# Thickness of maximum thermal bow for a nitride on a foreign substrate

## Claim and conventions

A nitride film of thickness $h_f$ is grown on a foreign substrate of thickness $h_s$, and the bonded pair is cooled. Both layers have the same biaxial modulus $M$. I claim that the elastic curvature is

$$\kappa=\frac{6\,e\,h_f h_s}{(h_f+h_s)^3},$$

and that at fixed $h_s$ it peaks at

$$h_f=\frac{h_s}{2},\qquad \kappa_{\max}=\frac{8}{9}\,\frac{e}{h_s}.$$

My conventions are these.

- The height $z$ increases from the substrate towards the film, and $h=h_f+h_s$.
- In-plane strain is measured from the flat, stress-free state at the growth temperature. It is equal in all in-plane directions.
- On cooling, a free film would take the strain $e_f$ and a free substrate the strain $e_s$. The mismatch is $e=e_f-e_s$. For constant expansion coefficients and a temperature drop $\Delta T>0$, $e=(\alpha_s-\alpha_f)\,\Delta T$.
- I take $e>0$: the substrate shrinks more than the film.
- $\kappa>0$ means that strain increases with $z$, so the film side is convex.
- The stress in either layer is $\sigma=M(\varepsilon-\varepsilon^*)$, where $\varepsilon^*$ is that layer's free strain. The top and bottom faces carry no load.

I use linear elasticity for a thin plate and look at the region away from its free edge, where the curvature is uniform.

## Route 1: cut the stack and balance forces

I cut the pair along the interface and treat the layers as two plates.

**Forces.** Let $N$ be the force per unit width in the film, positive in tension. No external force acts, so the substrate carries $-N$. The mean elastic strains are $N/(Mh_f)$ and $-N/(Mh_s)$.

**Moments.** Both plates are bent to the curvature $\kappa$. A plate of thickness $t$ then has, about its own midplane, the moment per unit width

$$\int_{-t/2}^{t/2} M\kappa\,\zeta^2\,d\zeta=\frac{M\kappa t^3}{12}.$$

With the interface as the origin, the film midplane lies at $+h_f/2$ and the substrate midplane at $-h_s/2$. The total moment vanishes:

$$N\frac{h_f}{2}+(-N)\left(-\frac{h_s}{2}\right)+\frac{M\kappa}{12}\left(h_f^3+h_s^3\right)=0 .$$

Since $h_f^3+h_s^3=h\,(h_f^2-h_fh_s+h_s^2)$, this gives

$$N=-\frac{M\kappa}{6}\left(h_f^2-h_fh_s+h_s^2\right).$$

The bracket is positive, so for $\kappa>0$ the film is in net compression.

**Continuity.** The lower face of the film and the upper face of the substrate must have the same total strain:

$$e_f+\frac{N}{Mh_f}-\frac{\kappa h_f}{2}=e_s-\frac{N}{Mh_s}+\frac{\kappa h_s}{2}.$$

Collecting terms,

$$e+\frac{N}{M}\,\frac{h}{h_fh_s}=\frac{\kappa h}{2}.$$

I insert $N$ and solve for $e$:

$$e=\frac{\kappa h}{6h_fh_s}\left[3h_fh_s+h_f^2-h_fh_s+h_s^2\right]=\frac{\kappa h^3}{6h_fh_s}.$$

The square bracket is $(h_f+h_s)^2$, which produces the cube of the total thickness. Hence $\kappa=6e\,h_fh_s/h^3$.

**Maximum.** With $x=h_f/h_s$,

$$\frac{\kappa h_s}{e}=g(x)=\frac{6x}{(1+x)^3},\qquad g'(x)=\frac{6(1-2x)}{(1+x)^4}.$$

The derivative is positive for $0<x<1/2$ and negative for $x>1/2$. The point $x=1/2$ is therefore the global maximum over all film thicknesses. Its value is

$$g\!\left(\tfrac12\right)=\frac{3}{(3/2)^3}=\frac{8}{9}.$$

## Route 2: minimise the energy and complete a square

Here I never cut the stack and I write no force or moment balance. The plate is one body with a free strain that jumps by $e$ at the interface, and it settles in the state of least elastic energy.

**Energy.** I move the origin of $z$ to the midplane of the whole stack. The interface then lies at

$$z_i=\frac{h_s-h_f}{2}.$$

The total strain is $e_s+u+\kappa z$, with $u$ and $\kappa$ unknown. Two equal in-plane stresses each contribute half of stress times elastic strain, so the energy density is $M(\varepsilon-\varepsilon^*)^2$. Per unit area,

$$\frac{U}{M}=\int_{-h/2}^{z_i}(u+\kappa z)^2\,dz+\int_{z_i}^{h/2}(u+\kappa z-e)^2\,dz .$$

This is a least-squares problem: a straight line is fitted to a step of height $e$.

**Expansion.** The integral of $z$ over the whole thickness is zero and that of $z^2$ is $h^3/12$. The jump enters through

$$\int_{z_i}^{h/2}dz=h_f,\qquad \int_{z_i}^{h/2}z\,dz=\frac12\left(\frac{h^2}{4}-z_i^2\right)=\frac{h_fh_s}{2}.$$

The last step uses $h^2-(h_s-h_f)^2=4h_fh_s$. Therefore

$$\frac{U}{M}=hu^2+\frac{h^3}{12}\kappa^2-2e\,h_f\,u-e\,h_fh_s\,\kappa+e^2h_f .$$

There is no product $u\kappa$, so I can complete the two squares separately:

$$\frac{U}{M}=h\left(u-\frac{e h_f}{h}\right)^2+\frac{h^3}{12}\left(\kappa-\frac{6e h_fh_s}{h^3}\right)^2+\frac{e^2h_fh_s}{h}\left(1-\frac{3h_fh_s}{h^2}\right).$$

The last term contains neither unknown. The energy is least when both squares vanish, which gives $\kappa=6e\,h_fh_s/h^3$ again.

**Maximum without a derivative.** I subtract the curvature from its claimed bound:

$$\frac{8}{9}\frac{e}{h_s}-\kappa=\frac{2e}{9h_s}\,\frac{4(h_f+h_s)^3-27h_fh_s^2}{(h_f+h_s)^3}.$$

The numerator factorises:

$$4(h_f+h_s)^3-27h_fh_s^2=(2h_f-h_s)^2(h_f+4h_s).$$

Both sides expand to $4h_f^3+12h_f^2h_s-15h_fh_s^2+4h_s^3$. For positive thicknesses the right-hand side is never negative, and it vanishes at $h_f=h_s/2$ alone. This proves the bound and locates the maximum in one step.

## Numbers for a model pair

I take the geometry of GaN on sapphire: a substrate of 430 µm, cooled from 1050 °C to 25 °C. The common biaxial modulus is a model assumption. So is the constant in-plane expansion difference $\alpha_s-\alpha_f$, assumed to be 2.0 × 10⁻⁶ K⁻¹. The results below belong to this model and are not measured properties of the two crystals.

The mismatch strain is $e=$ 0.00205. The curvature peaks at a film thickness of 215 µm, where

- the curvature is 4.24 m⁻¹,
- the radius of curvature is 236 mm.

For the bow I take a circular coupon of diameter $D=$ 10 mm. The height of its centre above the plane of its rim is $\kappa D^2/8$ to leading order in $\kappa D$. At fixed $D$ the bow and the curvature therefore peak at the same film thickness. Each line of the table is a separate film, flat at the growth temperature and then cooled.

| Film thickness (µm) | Curvature (m⁻¹) | Bow (µm) |
|---|---|---|
| 20 | 1.16 | 14.5 |
| 100 | 3.55 | 44.4 |
| 215 | 4.24 | 53.0 |
| 430 | 3.58 | 44.7 |
| 1000 | 1.81 | 22.6 |

Three consequences follow from $g(x)$.

1. **One curvature, two thicknesses.** At $h_f=h_s$ the curvature is $\tfrac34\,e/h_s$. Setting $g(x)=\tfrac34$ gives $8x=(1+x)^3$, or $(x-1)(x^2+4x-1)=0$. The second positive root is $x=\sqrt5-2$, here a film of 102 µm. A measured curvature below the maximum does not fix the film thickness by itself.
2. **The thin-film line overshoots.** For $h_f\ll h_s$ the result reduces to $\kappa=6e\,h_f/h_s^2$. Continued to $h_f=h_s/2$, this line gives $3e/h_s$, which is $27/8$ times the true value in the model.
3. **The constraint sets the location.** If the total thickness $h$ is fixed instead of $h_s$, I must maximise $h_fh_s$ at fixed sum. The peak then lies at $h_f=h_s$.

Film thickness $h_f$ runs along the horizontal axis, and the curve gives the curvature of the model pair at fixed $h_s=$ 430 µm and $e=$ 0.00205. The curvature rises steeply to its maximum at 215 µm and falls more slowly beyond it. The horizontal line at $\tfrac34\,e/h_s$ meets the curve twice, at 102 µm and at 430 µm.

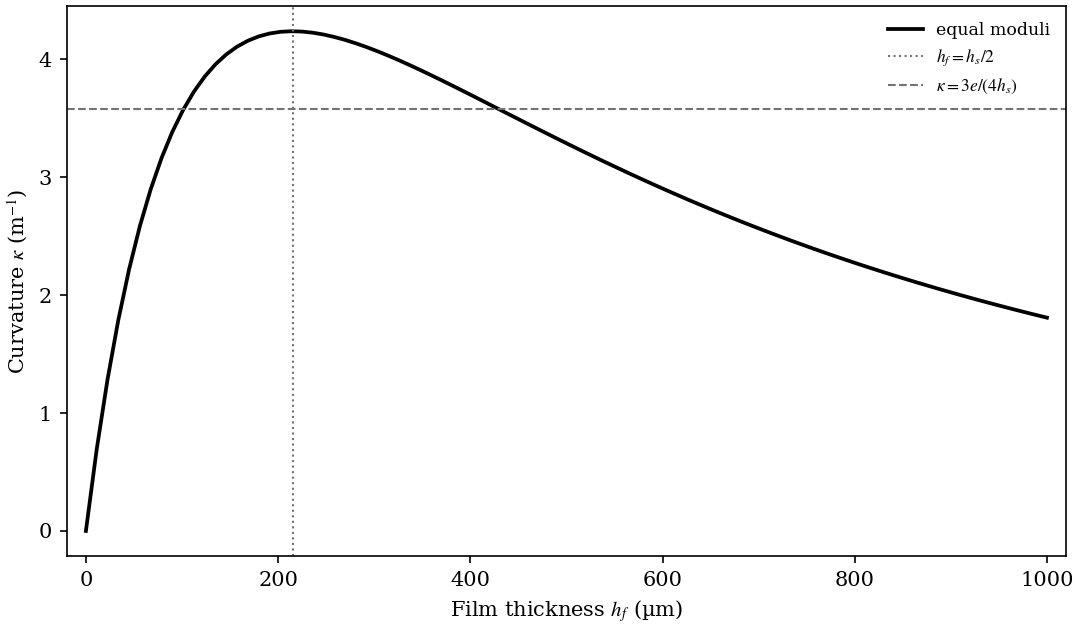

## What each route assumes

**Shared premises.** Both routes use linear elasticity, a perfect bond, free faces, a flat stress-free state at the growth temperature, and free strains that are uniform within each layer. Cracks, plastic flow and growth stress are excluded. The temperature dependence of the expansion coefficients is not restricted: both derivations use $e$ alone, and for varying coefficients $e$ is the integral of $\alpha_s-\alpha_f$ over the cooling interval.

Both routes also neglect the in-plane stretching needed to turn a flat disc into a spherical cap. I can estimate it. If radial lines keep their length, a circle at arc distance $\rho$ from the centre has circumference $2\pi\sin(\kappa\rho)/\kappa$. Its circumferential strain is $-\kappa^2\rho^2/6$ to leading order. At the rim of the coupon and at maximum curvature, the magnitude of this strain is 3.7 % of $e$. It grows as $D^2$, so the small coupon is part of the premises.

**Route 1** assumes equilibrium of forces and moments, continuity of strain at the interface, and one curvature for both layers. The midplanes are $h/2$ apart, so their curvatures differ by a relative amount of about $\kappa h/2$. Since $h_fh_s\le h^2/4$, the result itself gives $\kappa h\le 3e/2$, and this difference is at most $3e/4$.

**Route 2** assumes that the total strain is one straight line through the whole stack and that the equilibrium state minimises the elastic energy. The straight line already contains the continuity and the common curvature of route 1. Force and moment balance are not put in; they are the conditions $\partial U/\partial u=0$ and $\partial U/\partial\kappa=0$.

**Equal moduli** enter the routes at different places. In route 1 they let the bracket close to $(h_f+h_s)^2$. In route 2 they give every height the same weight, which removes the product $u\kappa$ when $z$ starts at the geometric midplane.

To see how the peak depends on this premise, I repeat route 1 with moduli $M_f$ and $M_s$ and $r=M_f/M_s$. The two conditions become

$$\frac{Nh}{2}+\frac{\kappa}{12}\left(M_fh_f^3+M_sh_s^3\right)=0,\qquad e+N\left(\frac{1}{M_fh_f}+\frac{1}{M_sh_s}\right)=\frac{\kappa h}{2}.$$

Eliminating $N$ gives

$$\frac{\kappa h_s}{e}=\frac{6r\,x(1+x)}{1+4rx+6rx^2+4rx^3+r^2x^4}.$$

At $r=1$ the denominator is $(1+x)^4$ and the earlier result returns. The derivative with respect to $x$ has the sign of

$$P(x,r)=1+2x-2rx^2-8rx^3-(4r+3r^2)x^4-2r^2x^5 .$$

Its coefficients change sign once, so by Descartes' rule $P$ has one positive root. $P$ is positive below that root and negative above it, so there is one maximum for every $r>0$.

At $x=1/2$, $r=1$ I find $\partial P/\partial x=-81/8$ and $\partial P/\partial r=-9/4$. The peak therefore moves as

$$\frac{h_f}{h_s}=\frac12-\frac29\,(r-1)+O\!\left((r-1)^2\right).$$

At that point the logarithm of the curvature has the derivative $5/27$ with respect to $r$. Its derivative with respect to $x$ vanishes, so the shift of the peak does not contribute at first order:

$$\kappa_{\max}=\frac89\,\frac{e}{h_s}\left[1+\frac{5}{27}(r-1)+O\!\left((r-1)^2\right)\right].$$

A film slightly more compliant than its substrate thus has its peak at a larger thickness and a lower maximum curvature. For an assumed ratio $r=$ 0.8, the root of $P$ puts the peak at 237 µm, with a curvature of 4.06 m⁻¹. For equal moduli the corresponding values are 215 µm and 4.24 m⁻¹.